# Tail correction to the surface tension of a planar interface

A simulation that sets the dispersion force to zero beyond a cutoff $r_c$ leaves out of its surface tension the contribution of all pairs farther apart than $r_c$. If these pairs are uncorrelated and interact through $u=-4\varepsilon\sigma^6/r^6$, and the density profile has the shape $\tanh(z/d)$, the missing contribution is

$$\gamma_{\rm tail}=12\pi\varepsilon\sigma^6(\Delta\rho)^2\int_0^1\mathrm ds\int_{r_c}^\infty\mathrm dr\,\frac{3s^3-s}{r^3}\,\coth\frac{rs}{d}.\tag{1}$$

Here $\varepsilon$ and $\sigma$ are the Lennard-Jones parameters, and $\Delta\rho=\rho_l-\rho_v$ is the difference between the number densities of liquid and vapour. Route 1 obtains (1) from the anisotropy of the pressure tensor, in real space. Route 2 obtains it from the free energy of stretching the interface, in Fourier space.

## Model and conventions

**Molecules.** The molecules are classical, rigid and in equilibrium at temperature $T$. Each carries one Lennard-Jones site, and the position of a molecule means the position of that site. The site–site potential $u(r)$ is continuous, and for $r\ge r_c$ we take

$$u(r)=-\frac{4\varepsilon\sigma^6}{r^6},\qquad u'(r)=\frac{24\varepsilon\sigma^6}{r^7}.\tag{2}$$

We write the surface tension as $\gamma=\gamma_{\rm rest}+\gamma_{\rm tail}$. The first term contains the Lennard-Jones forces inside the cutoff and all electrostatic forces. The second contains the force (2) beyond the cutoff.

**Geometry.** A periodic box of cross-section $A$, length $L$ and volume $V=AL$ holds a liquid slab of thickness $\ell$, normal to $z$. There are two interfaces, each of area $A$. The density profile is

$$\rho(z)=\rho_v+\frac{\Delta\rho}{2}\sum_{m=-\infty}^{\infty}\left[\tanh\frac{z-mL+\ell/2}{d}-\tanh\frac{z-mL-\ell/2}{d}\right].\tag{3}$$

We isolate the interfaces by letting $L\to\infty$ and then $\ell\to\infty$. Each then has the profile $\tfrac12(\rho_l+\rho_v)\pm\tfrac12\Delta\rho\tanh(z/d)$, with $z$ measured from its midpoint. In this convention the distance between the points at one tenth and nine tenths of the density step is $d\ln 9$, and a fit written with $\tanh(2z/b)$ has $d=b/2$.

**Pairs.** For two sites with separation $\mathbf r=\mathbf r_2-\mathbf r_1$, let $s$ be the cosine of the angle between $\mathbf r$ and the $z$ axis, so that their height difference is $h=rs$. Pair sums include periodic images. Beyond the cutoff the pair density is taken to factorise:

$$\rho^{(2)}(\mathbf r_1,\mathbf r_2)=\rho(z_1)\,\rho(z_2)\qquad(r>r_c).\tag{4}$$

No form is assumed for $\rho^{(2)}$ inside the cutoff. Both routes use the angular integral

$$\int_0^1(3s^2-1)\,\mathrm ds=0.\tag{5}$$

## Route 1: anisotropy of the pressure tensor

### The contribution of one pair

The mechanical definition of the surface tension, for a box with two interfaces, is

$$2\gamma=\int_0^L\left[P_N(z)-P_T(z)\right]\mathrm dz,$$

with normal pressure $P_N=P_{zz}$ and tangential pressure $P_T=\tfrac12(P_{xx}+P_{yy})$. The kinetic pressure $\rho k_BT$ is isotropic and cancels in the difference.

We count the force between two molecules as transmitted along the straight segment that joins their sites. A plane normal to the axis $\alpha$ cuts this segment when its position lies in an interval of length $|r_\alpha|$. The normal force across the plane is then $-u'(r)|r_\alpha|/r$, with repulsion counted positive. Integrating over the position of the plane shows that the pair adds $-u'(r)\,r_\alpha^2/r$ to $\int P_{\alpha\alpha}\,\mathrm dV$.

The same pair therefore adds to $\int(P_N-P_T)\,\mathrm dV$ the amount

$$\frac{u'(r)}{r}\left[\frac{r_x^2+r_y^2}{2}-r_z^2\right]=\frac12\,r\,u'(r)\,(1-3s^2).$$

An attracting pair has $u'>0$, so it raises the tension when it lies parallel to the interface and lowers it when it lies along the normal.

### The sum over pairs

The average of a sum over distinct pairs is one half of the integral over both positions, weighted with $\rho^{(2)}$. The lateral position of the first site gives a factor $A$. Inserting (4) and dividing by the total area of the two interfaces gives the part of the Kirkwood–Buff integral that lies beyond the cutoff:

$$\gamma_{\rm tail}=\frac18\int_{r>r_c}\mathrm d^3r\;r\,u'(r)\,(1-3s^2)\int_0^L\rho(z)\,\rho(z+rs)\,\mathrm dz.\tag{6}$$

To separate the bulk from the interfaces, write

$$\rho(z)\rho(z+h)=\tfrac12\rho(z)^2+\tfrac12\rho(z+h)^2-\tfrac12\left[\rho(z+h)-\rho(z)\right]^2.$$

By periodicity, the first two terms together integrate to $\int_0^L\rho^2\,\mathrm dz$ for every $h$. This quantity is independent of $s$, and (5) removes it from (6). The last term vanishes in a uniform phase. For isolated interfaces, each of the two contributes $-D(h)/2$ to its integral, where

$$D(h)=\frac{(\Delta\rho)^2}{4}\int_{-\infty}^{\infty}\left[\tanh\frac{z+h}{d}-\tanh\frac zd\right]^2\mathrm dz$$

belongs to a single interface. The integral of the squared density difference over the box is at most $2(\Delta\rho)^2|h|$, and $r^4u'$ is integrable, so dominated convergence allows this limit to be taken inside (6).

The function $D$ is even in $h$. With $\mathrm d^3r=2\pi r^2\,\mathrm dr\,\mathrm ds$, the range $-1\le s\le1$ folds onto $0\le s\le1$, and

$$\gamma_{\rm tail}=\frac\pi2\int_{r_c}^\infty\mathrm dr\,r^3u'(r)\int_0^1\mathrm ds\,(3s^2-1)\,D(rs).\tag{7}$$

### The overlap integral

Put $X=(z+h)/d$ and $Y=z/d$. The subtraction theorem for the hyperbolic tangent reads

$$1-\tanh X\tanh Y=(\tanh X-\tanh Y)\coth(X-Y).$$

Together with $\tanh^2=1-\operatorname{sech}^2$ it gives

$$(\tanh X-\tanh Y)^2=2\coth\frac hd\,(\tanh X-\tanh Y)-\operatorname{sech}^2X-\operatorname{sech}^2Y.$$

Each $\operatorname{sech}^2$ term integrates over $z$ to $2d$. The difference $\tanh X-\tanh Y$ integrates to $2h$, because its integral vanishes at $h=0$ and has the derivative $d^{-1}\int\operatorname{sech}^2X\,\mathrm dz=2$ with respect to $h$. Hence

$$D(h)=(\Delta\rho)^2\left[h\coth\frac hd-d\right].\tag{8}$$

When (8) is inserted in (7), the constant $-d$ drops out by (5). What remains is

$$\gamma_{\rm tail}=\frac\pi2(\Delta\rho)^2\int_{r_c}^\infty r^4u'(r)\,K(r/d)\,\mathrm dr,\qquad K(a)=\int_0^1(3s^3-s)\coth(as)\,\mathrm ds.\tag{9}$$

For the potential (2), $r^4u'=24\varepsilon\sigma^6/r^3$, and (9) becomes (1).

## Route 2: free energy of stretching the interface

### A deformation at constant volume

The thermodynamic definition of the surface tension is the derivative of the Helmholtz free energy $F$ with respect to interfacial area, at fixed particle number, volume and temperature. Deform the box and all site positions by

$$(x,y,z)\to(\lambda^{1/2}x,\ \lambda^{1/2}y,\ z/\lambda),$$

keeping the molecular orientations fixed. The volume is unchanged and the total area becomes $2\lambda A$.

The map has unit Jacobian. The configuration integral of the deformed box is therefore an integral of $\exp(-U_\lambda/k_BT)$ over the undeformed box, where $U_\lambda$ is the potential energy of the mapped configuration. Differentiating its logarithm gives

$$2\gamma=\frac{1}{A}\frac{\mathrm dF}{\mathrm d\lambda}\bigg|_{\lambda=1}=\frac{1}{A}\left\langle\frac{\mathrm dU_\lambda}{\mathrm d\lambda}\right\rangle_{\lambda=1},$$

with the average taken in the undeformed system. This expression is linear in the energy, so $\gamma_{\rm tail}$ follows from the part of the energy that generates the omitted force. That part is the pair sum of

$$w(r)=\begin{cases}u(r_c),&r\le r_c,\\ u(r),&r>r_c.\end{cases}$$

The function $w$ is continuous, with zero force inside the cutoff and the force (2) outside. The remainder $u-w$ is the truncated and shifted potential.

Write the pair density as $\rho(z_1)\rho(z_2)$ plus a correlation term. By (4) the correlation term vanishes for $r>r_c$, whereas $w'$ vanishes for $r<r_c$. The correlation term thus contributes nothing to the derivative with respect to $\lambda$, and we may differentiate the energy of the product density instead.

### The energy as a sum over density waves

Expand the profile as $\rho(z)=\sum_q\rho_q\mathrm e^{iqz}$, where $q$ runs over the integer multiples of $2\pi/L$. Define the transform of the potential by

$$\hat w(q)=\int w(r)\,\mathrm e^{-iqr_z}\,\mathrm d^3r=4\pi\int_0^\infty r^2w(r)\,j_0(qr)\,\mathrm dr,$$

where $j_n$ is the spherical Bessel function of order $n$. By orthogonality of the waves, the energy of the product density is $\tfrac12V\sum_q|\rho_q|^2\hat w(q)$.

The deformation turns the profile into $\rho(\lambda z)$ in a box of length $L/\lambda$. It preserves $V$ and every amplitude $\rho_q$, and it multiplies every wavenumber by $\lambda$. The energy becomes

$$E(\lambda)=\frac V2\sum_q|\rho_q|^2\,\hat w(\lambda q),$$

and its derivative gives

$$\gamma_{\rm tail}=\frac12\frac{E'(1)}{A}=\frac L4\sum_{q\ne0}|\rho_q|^2\,q\,\hat w'(q).\tag{10}$$

The mean density, which is the term $q=0$, does not contribute.

### The amplitudes

The derivative of the profile (3) consists of peaks $\pm\Delta\rho\operatorname{sech}^2(z/d)/2d$ centred on the interfaces. The substitution $t=\tfrac12[1+\tanh(z/d)]$ turns the transform of a normalised peak into a beta integral:

$$f(q)=\int_{-\infty}^\infty\frac{\operatorname{sech}^2(z/d)}{2d}\,\mathrm e^{-iqz}\,\mathrm dz=\int_0^1t^{-iqd/2}(1-t)^{iqd/2}\,\mathrm dt.$$

This equals $\Gamma(1-iqd/2)\,\Gamma(1+iqd/2)$, and the reflection formula of the gamma function gives

$$f(q)=\frac{\pi qd/2}{\sinh(\pi qd/2)}.$$

The rising interface at $-\ell/2$ and the falling one at $+\ell/2$ enter with opposite signs, so $iqL\rho_q=\Delta\rho\,f(q)\,(\mathrm e^{iq\ell/2}-\mathrm e^{-iq\ell/2})$. It follows that

$$|\rho_q|^2=\frac{2(\Delta\rho)^2f(q)^2}{q^2L^2}\,(1-\cos q\ell).\tag{11}$$

### The transform of the potential

Integrate $\hat w$ by parts, using $\partial_r[r^2j_1(qr)]=qr^2j_0(qr)$. The boundary terms at zero and infinity vanish, and none arises at $r_c$ because $w$ is continuous:

$$\hat w(q)=-4\pi\int_{r_c}^\infty r^3u'(r)\,\frac{j_1(qr)}{qr}\,\mathrm dr.$$

The derivative of $j_1(x)/x$ is $-j_2(x)/x$, so

$$\hat w'(q)=\frac{4\pi}{q}\int_{r_c}^\infty r^3u'(r)\,j_2(qr)\,\mathrm dr.\tag{12}$$

Since $|j_2(x)|\le x^2/15$ and $r^5u'$ is integrable, $\hat w'(q)/q$ is bounded. The factor $f^2$ decays exponentially, which makes $f^2\hat w'/q$ integrable.

Insert (11) in (10). As $L\to\infty$ the sum becomes $(L/2\pi)\int\mathrm dq$. As $\ell\to\infty$ the term in $\cos q\ell$ vanishes by the Riemann–Lebesgue lemma. The remaining integrand is even in $q$, so

$$\gamma_{\rm tail}=\frac{(\Delta\rho)^2}{2\pi}\int_0^\infty f(q)^2\,\frac{\hat w'(q)}{q}\,\mathrm dq=2(\Delta\rho)^2\int_{r_c}^\infty\mathrm dr\,r^3u'(r)\int_0^\infty\mathrm dq\,\frac{f(q)^2j_2(qr)}{q^2}.\tag{13}$$

### The integral over wavenumbers

The Legendre representation of $j_2$ is $j_2(x)=-\tfrac12\int_0^1(3s^2-1)\cos(xs)\,\mathrm ds$. By (5) it can be written as

$$j_2(x)=\frac12\int_0^1(3s^2-1)\,[1-\cos(xs)]\,\mathrm ds.$$

The inner integral of (13) is thereby reduced to

$$J(h)=\int_0^\infty f(q)^2\,\frac{1-\cos qh}{q^2}\,\mathrm dq=\frac{\pi^2d^2}{4}\int_0^\infty\frac{1-\cos qh}{\sinh^2(\pi qd/2)}\,\mathrm dq,$$

taken at $h=rs$. Expand $1/\sinh^2y=4\sum_{n\ge1}n\,\mathrm e^{-2ny}$. All terms of the integrand are non-negative, so they can be integrated one by one, using

$$\int_0^\infty\mathrm e^{-pq}(1-\cos qh)\,\mathrm dq=\frac{h^2}{p\,(p^2+h^2)},\qquad p=n\pi d.$$

The partial-fraction expansion $x\coth x=1+2\sum_{n\ge1}x^2/(x^2+n^2\pi^2)$ sums the resulting series:

$$J(h)=\pi d\sum_{n=1}^\infty\frac{h^2}{h^2+n^2\pi^2d^2}=\frac\pi2\left[h\coth\frac hd-d\right].$$

The constant again drops out by (5), leaving

$$\int_0^\infty\frac{f(q)^2j_2(qr)}{q^2}\,\mathrm dq=\frac{\pi r}{4}\int_0^1(3s^3-s)\coth\frac{rs}{d}\,\mathrm ds.$$

In (13), the factor $2r^3u'\cdot\pi r/4$ equals $12\pi\varepsilon\sigma^6/r^3$, which gives (1).

## Consequences of the result

### The sharp interface

As $d\to0$ the hyperbolic cotangent tends to 1, and $K\to\int_0^1(3s^3-s)\,\mathrm ds=1/4$. The radial integral in (1) is then $1/(2r_c^2)$, so $\gamma_{\rm tail}$ tends to

$$\gamma_0=\frac{3\pi}{2}\,\frac{\varepsilon\sigma^6(\Delta\rho)^2}{r_c^2}.\tag{14}$$

In a uniform liquid obeying (4), the pairs beyond the cutoff contribute to the energy per molecule and to the pressure

$$e_{\rm tail}=2\pi\rho_l\int_{r_c}^\infty r^2u\,\mathrm dr=-\frac{8\pi}{3}\frac{\rho_l\varepsilon\sigma^6}{r_c^3},$$

$$P_{\rm tail}=-\frac{2\pi}{3}\rho_l^2\int_{r_c}^\infty r^3u'\,\mathrm dr=-\frac{16\pi}{3}\frac{\rho_l^2\varepsilon\sigma^6}{r_c^3}.$$

The surface term decays more slowly, by one power of $r_c$. The extra power comes from $D(h)=(\Delta\rho)^2|h|$ at $d=0$: a pair with height difference $h$ straddles a sharp interface over a range of positions of length $|h|$.

### Finite width

The function $3s^2-1$ increases on $[0,1]$ and has zero mean. Its integral against an increasing function is therefore positive, and its integral against a decreasing function is negative. Now $s\coth(as)$ increases with $s$, while $s[\coth(as)-1]=2s/(\mathrm e^{2as}-1)$ decreases. Hence $0<K<1/4$, and $0<\gamma_{\rm tail}<\gamma_0$ for every $d>0$.

For numerical work, put $\delta=d/r_c$ and replace $r$ in (1) by $y=rs/r_c$. At fixed $y$ the variable $s$ runs from 0 to the smaller of $y$ and 1, and its integral is that of the polynomial $3s^5-s^3$. The result is $\gamma_{\rm tail}=\gamma_0\Phi(\delta)$, with

$$\Phi(\delta)=\int_0^1(4y^3-2y)\coth\frac y\delta\,\mathrm dy+2\int_1^\infty\frac{\coth(y/\delta)}{y^3}\,\mathrm dy.\tag{15}$$

For small $\delta$, write $\coth(as)=1+2/(\mathrm e^{2as}-1)$ in $K$ and extend the integral of the second term to infinite $s$, which changes it by $O(\mathrm e^{-2a})$. The integrals $\int_0^\infty2s^n\,\mathrm ds/(\mathrm e^{2as}-1)=2\,n!\,\zeta(n+1)/(2a)^{n+1}$ for $n=1$ and $n=3$ give

$$K(a)=\frac14-\frac{\pi^2}{12a^2}+\frac{\pi^4}{40a^4}+O(\mathrm e^{-2a}).$$

Integration over $r$ in (9) then yields

$$\Phi(\delta)=1-\frac{\pi^2}{6}\delta^2+\frac{\pi^4}{30}\delta^4+O(\mathrm e^{-2/\delta}).\tag{16}$$

The integral (15) is compared in the figure with the series (16), cut after its $\delta^2$ term and after its $\delta^4$ term, as a function of $\delta=d/r_c$, the only parameter on which $\Phi$ depends. The integral falls steadily from the sharp-interface value 1, and the series through $\delta^4$ cannot be told from it at $\delta$ = 0.20, the value marked for the example below. At $\delta$ = 0.40 this series gives 0.820 against 0.810 from the integral, and at larger $\delta$ it turns upward, so that wider interfaces need (15).

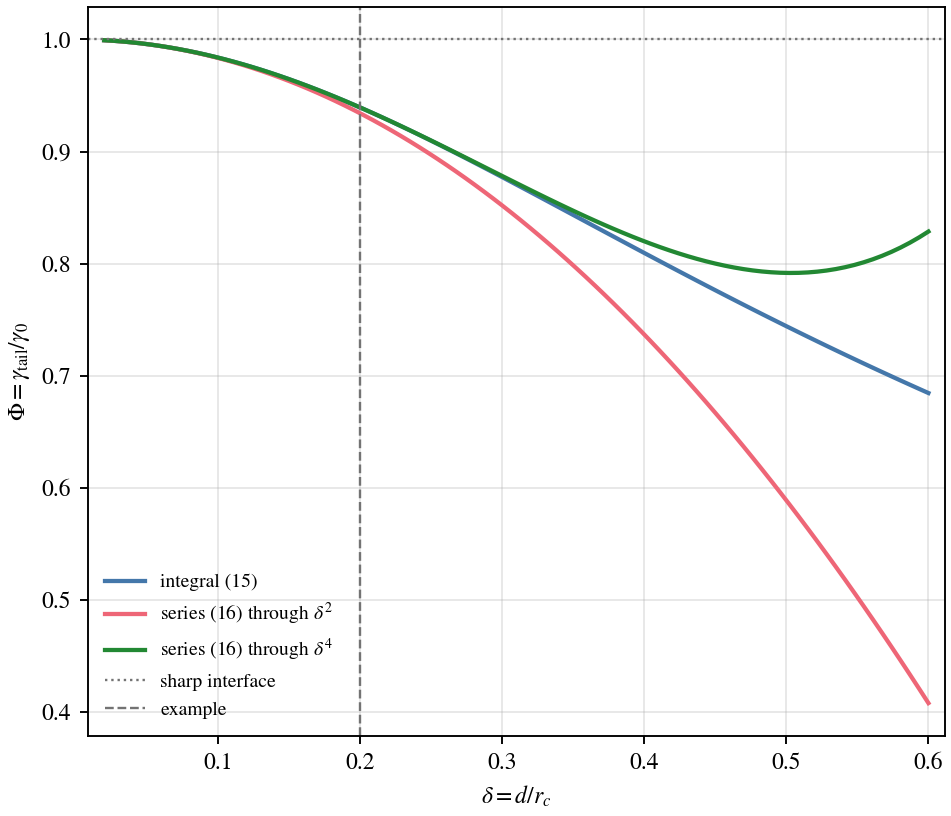

## Example: a water model of the SPC/E type

Take a rigid model with three point charges and one Lennard-Jones site on the oxygen, at 300 K and with a cutoff of 10 Å. We assume the round parameters $N_A\varepsilon$ = 0.65 kJ/mol, $\sigma$ = 3.2 Å, $\rho_l$ = 33 nm⁻³ and $d$ = 2 Å, and we assume $\rho_v=0$. The numbers below belong to this assumed model. The temperature does not appear in (1); it specifies the state for which $\Delta\rho$ and $d$ are assumed.

The sharp-interface value (14) is 5.95 mN/m. At $\delta$ = 0.20, the integral (15) gives $\Phi$ = 0.9394 and the series (16) gives 0.9394. The tail correction is therefore **5.59 mN/m**. With the assumed width raised to 4 Å it is 4.81 mN/m.

Changing the cutoff at the original width gives:

| $r_c$ (Å) | $\gamma_0$ (mN/m) | $\Phi$ | $\gamma_{\rm tail}$ (mN/m) | $P_{\rm tail}$ (MPa) |
|---|---|---|---|---|
| 10 | 5.95 | 0.939 | 5.59 | −21.1 |
| 15 | 2.64 | 0.972 | 2.57 | −6.27 |
| 20 | 1.49 | 0.984 | 1.46 | −2.64 |

Doubling the cutoff divides the pressure correction by 8 and the surface correction by 3.82.

## What each route assumes

### Premises of both routes

- **Uncorrelated distant pairs.** Both routes use (4), so their agreement does not test it. If the right side of (4) carries a factor $g(r)$ that depends on distance alone, the steps of route 1 go through with $u'g$ in place of $u'$. Since $u'$ and $K$ are positive, a bound $|g-1|\le\eta$ beyond the cutoff limits the relative change of (1) to $\eta$.
- **Isolated planar interfaces of tanh shape.** The liquid and vapour layers are taken to be infinitely thick. The tanh shape enters route 1 through $D(h)$ and route 2 through $f(q)$.
- **A pure inverse sixth power beyond the cutoff.** Equation (9) is linear in $u'$, so a repulsive term $4\varepsilon\sigma^{12}/r^{12}$ can be added separately. It contributes $-\tfrac12(\sigma/r_c)^6\gamma_0$ at a sharp interface, and less in magnitude at finite width because $0<K<1/4$. In the example, $\tfrac12(\sigma/r_c)^6$ is 5.4 × 10⁻⁴ at the shortest cutoff.
- **One ensemble for both parts.** The terms $\gamma_{\rm rest}$ and $\gamma_{\rm tail}$ are averages over the same configurations. Adding (1) to the result of a truncated run, with $\Delta\rho$ and $d$ fitted to that run, takes the further premise that restoring the tail leaves the profile and $\gamma_{\rm rest}$ unchanged.

### Premises of route 1

Route 1 takes the mechanical definition of $\gamma$, an isotropic kinetic pressure and a central tail force. It uses the force beyond $r_c$ and requires no value of the potential inside the cutoff. Its limit of isolated interfaces needs $r^4|u'|$ to be integrable.

The straight segment is a convention for locating the stress. The displacement along any other path between the two sites also sums to $\mathbf r$, so the volume integral of the stress, and with it (6), is the same for every such path.

### Premises of route 2

Route 2 takes the thermodynamic definition of $\gamma$ in the canonical ensemble and requires no local pressure. Its deformation carries the profile along, so that $d$ becomes $d/\lambda$ while the area grows. The bound used for the limit of (10) needs $r^5|u'|$ to be integrable, which (2) satisfies.

Because it works with an energy, route 2 must specify $w$ inside the cutoff, and it takes the continuous choice. The alternative $w=0$ for $r<r_c$ corresponds to a potential that is truncated without a shift, and it adds $u(r_c)\,\delta_{\rm D}(r-r_c)$ to $w'$, where $\delta_{\rm D}$ is the Dirac delta function. If (4) also holds in a neighbourhood of $r_c$, this adds to (9) the term

$$\frac\pi2(\Delta\rho)^2\,r_c^4\,u(r_c)\,K(r_c/d),$$

which tends to $-\gamma_0/3$ at a sharp interface. The opposite impulsive term then belongs to $\gamma_{\rm rest}$, and the total is unchanged. Equation (1) is thus the correction for an estimate of $\gamma_{\rm rest}$ that contains no impulse at the cutoff. An estimate that includes the impulse of the unshifted potential takes the correction $\tfrac23\gamma_0=\pi\varepsilon\sigma^6(\Delta\rho)^2/r_c^2$ in the sharp limit.